# Reading a preconditioner's skewness from a stalled CG run

Conjugate gradients (CG) with the standard $\beta_k=z_{k+1}^Tr_{k+1}/z_k^Tr_k$ assumes a symmetric preconditioner. Here the preconditioner is deliberately skew: from the error $e$ it returns $z=e+\varepsilon Je$, where $J$ is a quarter turn in the $A$-inner product. This is a solvable model, not a practical preconditioner. In exact arithmetic, step $m$ multiplies the error norm $E$ by

$$\frac{m\varepsilon}{\sqrt{1+m^2\varepsilon^2}},$$

so later steps achieve less and less, and $E_n$ levels off at $E_\infty>0$. One value of $\varepsilon$ underlies all the curves. What is it?

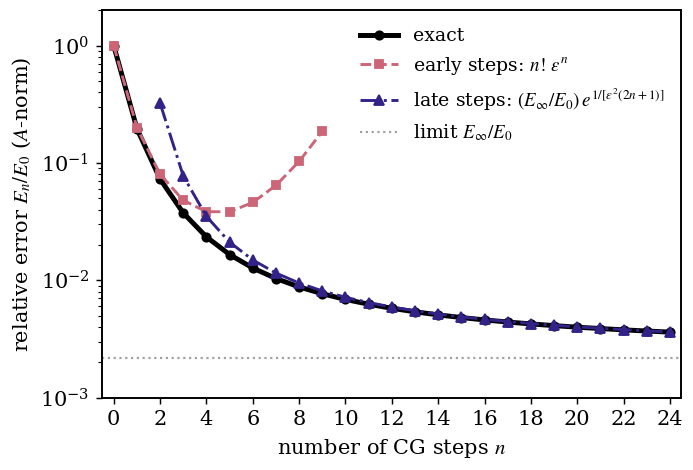

## Two ways to find $\varepsilon$

**1. Can you get $\varepsilon$ from the salmon squares without reading a single height?**

Yes. Going from square $n-1$ to square $n$ multiplies $n!\,\varepsilon^n$ by $n\varepsilon$. Find the two neighbouring squares that lie level with each other. Between them this factor is 1, so $\varepsilon$ is the reciprocal of the right-hand square's step number.

**2. Suppose only the black points from $n=12$ onwards survive, and both $E_0$ and the plateau are unknown. Is $\varepsilon$ lost?**

No. The blue triangles show that the late-step formula is already close there. In the ratio of two late errors, both unknown levels cancel:

$$\ln\frac{E_{12}}{E_{24}}\approx\frac{1}{\varepsilon^2}\left(\frac1{25}-\frac1{49}\right).$$

The black points lie at about 0.0058 and 0.0036, so the logarithm is 0.48. The bracket is 0.0196, which gives $\varepsilon\approx\sqrt{0.0196/0.48}\approx0.20$. This should agree with your level pair of squares. The slow tail still carries the parameter, even though the run has nearly stopped converging.

## The sharpest gauge

**3. If every height or ratio can be read to 10%, which feature fixes $\varepsilon$ best: the first step, the tail or the dotted line?**

The dotted line, by a wide margin. The logarithmic sensitivity of step $m$'s factor to $\varepsilon$ is $1/(1+m^2\varepsilon^2)$. The first step alone contributes 0.96, so a 10% reading error becomes about 10% in $\varepsilon$. The tail ratio of question 2 does no better.

The plateau collects the sensitivities of all steps:

$$\sum_{m=1}^{\infty}\frac{1}{1+m^2\varepsilon^2}\approx\frac{\pi}{2\varepsilon}-\frac12\approx7.4 .$$

The same 10% now costs only about 1.4% in $\varepsilon$. You can test this with the small-$\varepsilon$ form of the limit, $E_\infty/E_0\approx\sqrt{2\pi/\varepsilon}\;e^{-\pi/(2\varepsilon)}$:

| trial $\varepsilon$ | predicted plateau |
|---|---|
| 0.19 | 0.0015 |
| 0.20 | 0.0022 |
| 0.21 | 0.0031 |

Even on this logarithmic axis, the height of the dotted line singles out one row. The precision does have a price: unlike the tail ratio, the plateau reading needs $E_0$.